# Gates generated by braiding Ising, Fibonacci and SU(2)$_k$ anyons

## Premises and conventions

**Gates and errors.** The Pauli matrices are $\boldsymbol\sigma=(X,Y,Z)$. Gates that differ by an overall phase are identified. A one-qubit gate can then be written as $\cos(\chi/2)+i\sin(\chi/2)\,\mathbf m\cdot\boldsymbol\sigma$ with $0\le\chi\le\pi$. It acts by conjugation as a rotation in SO(3) with unit axis $\mathbf m$ and angle $\chi$. The error of $V$ as an approximation to $U$ is the angle of the rotation $U^{-1}V$,

$$\delta(U,V)=2\arccos\left(\tfrac12\left|\operatorname{tr}U^\dagger V\right|\right).\tag{1}$$

This metric is unchanged when both gates are multiplied by a third from the left or from the right. A Clifford gate is one that conjugates every Pauli string into a Pauli string, up to sign. The length of a braid is its number of elementary exchanges of neighbours, in either sense.

**Ising anyons.** An even number of Ising anyons carries Hermitian Majorana operators with $\{\gamma_i,\gamma_j\}=2\delta_{ij}$. The exchange of anyons $j$ and $j+1$ is represented by

$$U_j=\exp\left(\frac{\pi}{4}\gamma_{j+1}\gamma_j\right)=\frac{1+\gamma_{j+1}\gamma_j}{\sqrt2}.\tag{2}$$

**SU(2)$_k$ anyons.** For an integer level $k\ge2$ put $\theta=\pi/(k+2)$ and $d=2\cos\theta$. Take four anyons of spin $1/2$ and total spin 0. They form a qubit whose basis states are the fusion channels 0 and 1 of the first pair; the second pair is in the same channel. The first and third exchanges therefore both act as $R$, and the middle one acts as $FRF^{-1}$, where

$$R=\begin{pmatrix}-e^{-3i\theta/2}&0\\0&e^{i\theta/2}\end{pmatrix},\qquad F=\frac{Z+\sqrt{d^2-1}\,X}{d}.\tag{3}$$

The subgroup of SO(3) generated by these exchanges is called $G_k$.

**Fibonacci anyons.** Four Fibonacci anyons of trivial total charge are described in the same way, with $d=(1+\sqrt5)/2$ in $F$ and with $R_{\rm Fib}=\operatorname{diag}(e^{-4\pi i/5},e^{3\pi i/5})$.

**Theorems used.**

- *Closed subgroups of SO(3).* Such a subgroup either maps some line through the origin to itself, or is all of SO(3), or is the tetrahedral, octahedral or icosahedral group. These three groups $\mathsf T,\mathsf O,\mathsf I$ have 12, 24 and 60 elements. Their nontrivial elements have the orders $\{2,3\}$, $\{2,3,4\}$ and $\{2,3,5\}$.
- *Von Dyck groups.* The group with generators $x,u$ and relations $x^2=u^3=(ux)^m=1$ has 12, 24 and 60 elements for $m=3,4,5$.
- *Bourgain–Gamburd theorem.* Let finitely many matrices with algebraic entries generate a dense subgroup of SU(2). Averaging over translations by these matrices and their inverses is then an operator of norm at most $\lambda$, for some $0<\lambda<1$, on square-integrable functions of zero mean.

## Statement

**A. Ising anyons.** An exchange maps $\gamma_j\to\gamma_{j+1}$ and $\gamma_{j+1}\to-\gamma_j$, so every braid is a Clifford gate. On four anyons of even parity the braids generate the 24-element projective Clifford group of one qubit.

**B. Finite and dense levels.** The groups $G_2=\mathsf O$, $G_4=\mathsf T$ and $G_8=\mathsf I$ are finite. For $k=3$, and for $k\ge5$ with $k\ne8$, the matrices $R$ and $FRF^{-1}$, rescaled to unit determinant, generate a dense subgroup of SU(2). Fibonacci anyons give the same gates as $k=3$.

**C. Shortest braids.** At a dense level and for $0<\varepsilon\le1$, let $L(\varepsilon)$ be the least length such that every gate lies within $\varepsilon$ of a braid no longer than this. Then, with $\lambda$ depending on $k$,

$$\frac{\ln(3\pi/\varepsilon^3)}{\ln3}\le L(\varepsilon)\le\left\lceil\frac{\ln(96\pi/\varepsilon^3)}{\ln(1/\lambda)}\right\rceil.\tag{4}$$

Exhaustive search thus reaches the error $\varepsilon$ with a length of order $\ln(1/\varepsilon)$.

**D. Recursive construction.** At a dense level the Solovay–Kitaev recursion reaches the error $\varepsilon$ with a length $O(\ln^c(1/\varepsilon))$, where $c=\ln5/\ln(3/2)\approx$ 3.97.

## Proof

### 1. Ising exchanges

The product $\gamma_{j+1}\gamma_j$ squares to $-1$, so $U_j^2=\gamma_{j+1}\gamma_j$. It anticommutes with $\gamma_j$ and $\gamma_{j+1}$ and commutes with the other Majorana operators, which are therefore unchanged. For the two exchanged operators $\gamma U_j^\dagger=U_j\gamma$, and hence

$$U_j\gamma_jU_j^\dagger=U_j^2\gamma_j=\gamma_{j+1},\qquad U_j\gamma_{j+1}U_j^\dagger=U_j^2\gamma_{j+1}=-\gamma_j.$$

In the Jordan–Wigner representation, $\gamma_{2l-1}=Z_1\cdots Z_{l-1}Y_l$ and $\gamma_{2l}=Z_1\cdots Z_{l-1}X_l$. The products of Majorana operators are then the Pauli strings, up to phases. A braid permutes these products up to sign, so it is a Clifford gate.

For four anyons, even parity means $(i\gamma_1\gamma_2)(i\gamma_3\gamma_4)=1$. The operators $i\gamma_1\gamma_2$ and $i\gamma_2\gamma_3$ commute with the parity, square to 1 and anticommute with each other. They can be taken as $Z$ and $X$ of the even-parity qubit, on which $i\gamma_3\gamma_4=Z$ as well. Equation (2) becomes

$$U_1=U_3=\frac{1+iZ}{\sqrt2},\qquad U_2=\frac{1+iX}{\sqrt2}.\tag{5}$$

These are quarter turns about the $z$ and $x$ axes. Step 4 identifies the group they generate.

### 2. The SU(2)$_k$ exchanges as rotations

Removing a phase from $R$ in (3) gives a matrix of unit determinant:

$$R=ie^{-i\theta/2}A,\qquad A=\sin\theta+i\cos\theta\,Z.$$

Since $F^2=1$, the middle exchange is $B=FAF$. Multiplying out $FZF=\mathbf n\cdot\boldsymbol\sigma$ gives

$$B=\sin\theta+i\cos\theta\;\mathbf n\cdot\boldsymbol\sigma,\qquad \mathbf n=\frac{\left(2\sqrt{d^2-1},\;0,\;2-d^2\right)}{d^2}.$$

Thus $A$ and $B$ are rotations, called $a$ and $b$, through the same angle $\varphi$ about axes that enclose an angle $\beta$:

$$\varphi=\pi-2\theta=\frac{\pi k}{k+2},\qquad\cos\beta=\frac{2}{d^2}-1.\tag{6}$$

For $k\ge2$ we have $2\le d^2<4$, so the axes lie on different lines, and $\pi/2\le\varphi<\pi$.

To find the relations between $A$ and $B$, use $d\sin\theta=\sin2\theta$ and $d^2-2=2\cos2\theta$ to write

$$B=\frac{\sin2\theta-i\cos2\theta\,Z+i\sqrt{d^2-1}\,X}{d}.$$

Now $AXA=X$ and $A^2=-\cos2\theta+i\sin2\theta\,Z$, so that $A^2(\sin2\theta-i\cos2\theta\,Z)=iZ$. It follows that $ABA=iF$. Conjugation by $F$ interchanges $A$ and $B$, so $BAB=iF$ too. Therefore

$$ABA=BAB=iF,\qquad(ABA)^2=(AB)^3=-1.\tag{7}$$

### 3. Density

A nontrivial rotation that maps a line to itself either has that line as its axis or is a half turn. Neither $a$ nor $b$ is a half turn, and their axes differ, so they preserve no common line. The closure of $G_k$ is therefore $\mathsf T$, $\mathsf O$, $\mathsf I$ or SO(3).

The order $m$ of $a$ is the denominator of $\varphi/2\pi=k/(2k+4)$ in lowest terms. Because $\gcd(k,2k+4)=\gcd(k,4)$,

$$m=\frac{2(k+2)}{\gcd(k,4)}.\tag{8}$$

| Level $k$ | Order $m$ | First values of $m$ |
|---|---|---|
| $3,5,7,\dots$ | $2(k+2)$ | $10,14,18,\dots$ |
| $2,6,10,\dots$ | $k+2$ | $4,8,12,\dots$ |
| $4,8,12,\dots$ | $(k+2)/2$ | $3,5,7,\dots$ |

At every level other than 2, 4 and 8 the order exceeds 5. This excludes $\mathsf T$, $\mathsf O$ and $\mathsf I$, so $G_k$ is dense in SO(3). The closure of the group generated by $A$ and $B$ then contains at least one of the two SU(2) matrices $\pm U$ of each rotation. By (7) it contains $-1$, so it is all of SU(2).

At $k=3$ we have $d=2\cos(\pi/5)=(1+\sqrt5)/2$ and $A=\operatorname{diag}(e^{3\pi i/10},e^{-3\pi i/10})$. Hence $R_{\rm Fib}=e^{9\pi i/10}A$, and the two $F$ matrices coincide. Fibonacci braids generate the dense group $G_3$.

### 4. The three finite levels

Put $x=aba$ and $u=(ab)^{-1}$. Then $ux=a$, so $x$ and $u$ generate $G_k$. By (7) and (8) they satisfy $x^2=u^3=(ux)^m=1$. For $k=4,2,8$, where $m=3,4,5$, the group $G_k$ is a quotient of a von Dyck group and has at most 12, 24 and 60 elements. By Step 3 it is one of $\mathsf T,\mathsf O,\mathsf I$. The bound of 12 elements gives $G_4=\mathsf T$, an element of order 4 gives $G_2=\mathsf O$, and an element of order 5 gives $G_8=\mathsf I$. This proves B.

At $k=2$ the matrices $A$ and $B$ equal the Ising exchanges (5). These permute the coordinate axes up to sign, so the 24 elements of $G_2$ are Clifford gates. Conversely, a one-qubit Clifford gate sends $Z$ to one of six signed Pauli matrices and $X$ to one of the four that anticommute with that image. The two images fix the rotation, so there are at most 24 such gates. Hence $G_2$ is the whole projective Clifford group, which completes A.

### 5. Length of the shortest braids

Under the normalised Haar measure on SO(3), the rotation angle has the density $(1-\cos\chi)/\pi$. A ball of radius $\varepsilon$ therefore has the measure

$$v(\varepsilon)=\frac{\varepsilon-\sin\varepsilon}{\pi},\qquad\frac{\varepsilon^3}{12\pi}\le v(\varepsilon)\le\frac{\varepsilon^3}{6\pi}\quad(\varepsilon\le1),\tag{9}$$

where the bounds follow from the alternating series of the sine.

*Lower bound.* A braid is a word in $A^{\pm1},B^{\pm1}$. The number of words of length at most $L$ in which no letter stands next to its inverse is

$$1+\sum_{l=1}^{L}4\cdot3^{l-1}=2\cdot3^L-1.$$

If the balls of radius $\varepsilon$ around them cover SO(3), then $2\cdot3^L\varepsilon^3/(6\pi)\ge1$. This is the left side of (4).

*Upper bound.* The entries of $A$ and $B$ are algebraic because $\theta$ is a rational multiple of $\pi$. The Bourgain–Gamburd theorem thus applies to the operator $M$ that averages over left translations by $A^{\pm1},B^{\pm1}$. Let $f$ and $g$ be the indicator functions of the balls of radius $\varepsilon/2$ around the identity and around the target, and write $w=v(\varepsilon/2)$. Each function is the constant $w$ plus a part of zero mean and squared norm $w(1-w)$. The Cauchy–Schwarz inequality gives

$$\langle g,M^Lf\rangle\ge w^2-\lambda^Lw(1-w).$$

The right side is positive once $\lambda^L\le w$. Some word of length $L$ then moves the first ball so that it overlaps the second, and this word lies within $\varepsilon$ of the target. By (9), $w\ge\varepsilon^3/(96\pi)$, which gives the right side of (4). A search through fewer than $2\cdot3^L$ words finds such a braid. This proves C.

### 6. The Solovay–Kitaev recursion

Let $V$ and $W$ have angles $\chi_1,\chi_2$ and axes that enclose an angle $\psi$, and write $[V,W]=VWV^{-1}W^{-1}$. Conjugation by $W$ turns the axis of $V$ into one whose scalar product with the original is $1-2\sin^2\psi\,\sin^2(\chi_2/2)$. Hence

$$\tfrac12\operatorname{tr}[V,W]=1-2\sin^2\frac{\chi_1}{2}\,\sin^2\frac{\chi_2}{2}\,\sin^2\psi.$$

Equating this to $\cos(\eta/2)$ with $0\le\eta\le2\pi$ gives

$$\sin\frac\eta4=\sin\frac{\chi_1}{2}\,\sin\frac{\chi_2}{2}\,\sin\psi,\qquad\delta([V,W],1)\le\eta\le\frac\pi2\chi_1\chi_2,\tag{10}$$

where $2t/\pi\le\sin t\le t$ for $0\le t\le\pi/2$ has been used.

Suppose that stage $n$ approximates every gate within $\varepsilon_n\le1$ by a braid of length at most $L_n$. If $U_n$ approximates the target $U$, the remainder $UU_n^{-1}$ has an angle $\eta\le\varepsilon_n$. Choose $V$ and $W$ with perpendicular axes and a common angle $\chi$ such that $\sin^2(\chi/2)=\sin(\eta/4)$. Then $\chi\le(\pi/2)\sqrt{\varepsilon_n}$, and by (10) the commutator has the angle $\eta$. Rotations of equal angle are conjugate, so the pair of axes can be oriented to make $[V,W]=UU_n^{-1}$.

Let $V'=VE$ and $W'=WE'$ be the stage-$n$ approximations, so that $E$ and $E'$ have angles at most $\varepsilon_n$. The invariance of $\delta$ and (10) give

$$\delta([V',W],[V,W])=\delta([E,W],1)\le\frac\pi2\varepsilon_n\chi,$$

$$\delta([V',W'],[V',W])=\delta([E',V'^{-1}],1)\le\frac\pi2\varepsilon_n(\chi+\varepsilon_n).$$

By the triangle inequality the braid $U_{n+1}=[V',W']\,U_n$ has an error of at most

$$\varepsilon_{n+1}=K\varepsilon_n^{3/2},\qquad K=\frac{\pi(\pi+1)}{2},$$

and it consists of five braids of stage $n$. Density and compactness supply a finite starting set of braids, of length at most $L_0$, with $\varepsilon_0<1/K^2$. The recursion then has the solution

$$K^2\varepsilon_n=(K^2\varepsilon_0)^{(3/2)^n},\qquad L_n=5^nL_0.$$

The error falls below $\varepsilon$ when $(3/2)^n$ is of order $\ln(1/\varepsilon)$. Since $5^n=[(3/2)^n]^c$, this proves D.

## Illustration: SU(2)$_4$ anyons at $\nu=8/3$

Model a quantum Hall fluid by the Read–Rezayi state of filling $\nu=2+k/(k+2)=8/3$, with the assumed level $k=$ 4. Assume that four quasiparticles carry spin $1/2$ of SU(2)$_4$, with total spin 0, together with an Abelian charge that adds an overall phase to each exchange. The following numbers belong to this model.

Here $d=$ 1.732. By (6), each exchange is a rotation by 120°, and the two axes enclose 109.47°, with $\cos\beta=-1/3$. They are threefold axes of a tetrahedron. Braids of any length produce the 12 gates of $\mathsf T$, and distinct gates are at least $2\pi/3$ apart.

*A particular target.* For the Hadamard gate $H=(X+Z)/\sqrt2$, the three-exchange braid $ABA=iF$ has by (1) the error

$$\delta(H,F)=2\arccos\frac{1+\sqrt{d^2-1}}{\sqrt2\,d},$$

which is 0.340 rad, or 19.47°. By the triangle inequality each of the other 11 gates is at least 100.53° from $H$. No longer braid improves on this one.

*The worst target.* Write a gate as $q_0+i\,\mathbf q\cdot\boldsymbol\sigma$, a unit four-vector $q$, with coordinates along the three half-turn axes of the tetrahedron. Then $\cos(\delta/2)=|q\cdot q'|$, and the elements of $\mathsf T$ are the signed coordinate vectors and $(\pm1,\pm1,\pm1,\pm1)/2$. With $p=\max_i|q_i|$ and $s=\sum_i|q_i|$, the largest overlap of $q$ with the group is $\max(p,s/2)$. Because $ps\ge\sum_iq_i^2=1$, this overlap is at least $1/\sqrt2$, and $q=(1,1,0,0)/\sqrt2$ attains the bound. The largest error of a best approximation is therefore $\pi/2$, or 90°.

*The reachable fraction.* For a tolerance of $\varepsilon=$ 0.01 rad the 12 balls are disjoint. By (9), the fraction of all one-qubit gates that braiding reaches within this tolerance is $12\,v(\varepsilon)=$ 6.37 × 10⁻⁷, however long the braids are.

Compared with the finite levels $k=4$, 2 and 8, whose reachable fractions stay at $12\,v(\varepsilon)$, $24\,v(\varepsilon)$ and $60\,v(\varepsilon)$ for braids of any length, a dense level has a ceiling $\min[1,(2\cdot3^L-1)\,v(\varepsilon)]$ that rises with the length $L$. The figure shows these fractions against the tolerance, over a range in which the balls of each finite group are disjoint, together with the ceiling from Step 5 for $L=10$ and $L=15$. Below saturation all curves scale nearly as $\varepsilon^3$, and at $\varepsilon=$ 0.01 rad the ceiling first reaches 1 for $L=15$, so shorter braids cannot cover all gates at any level.

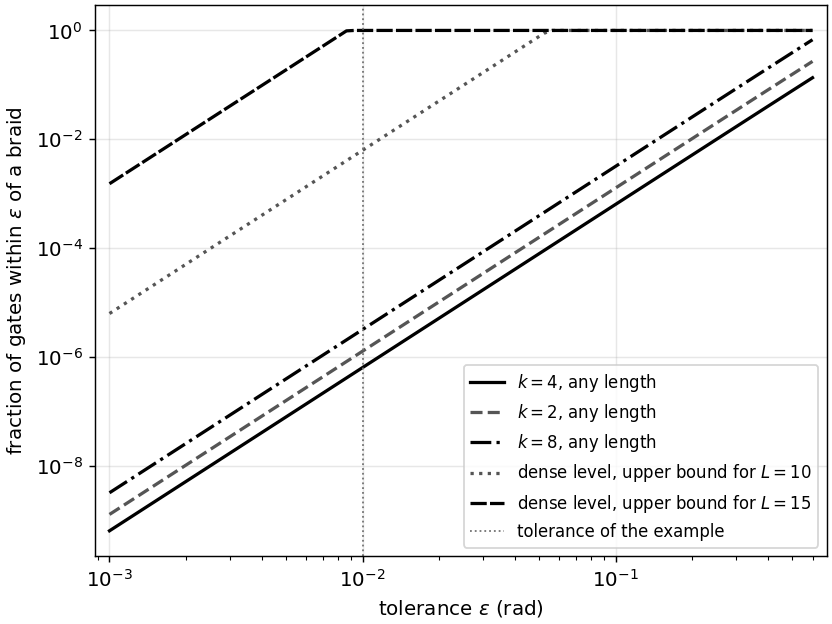

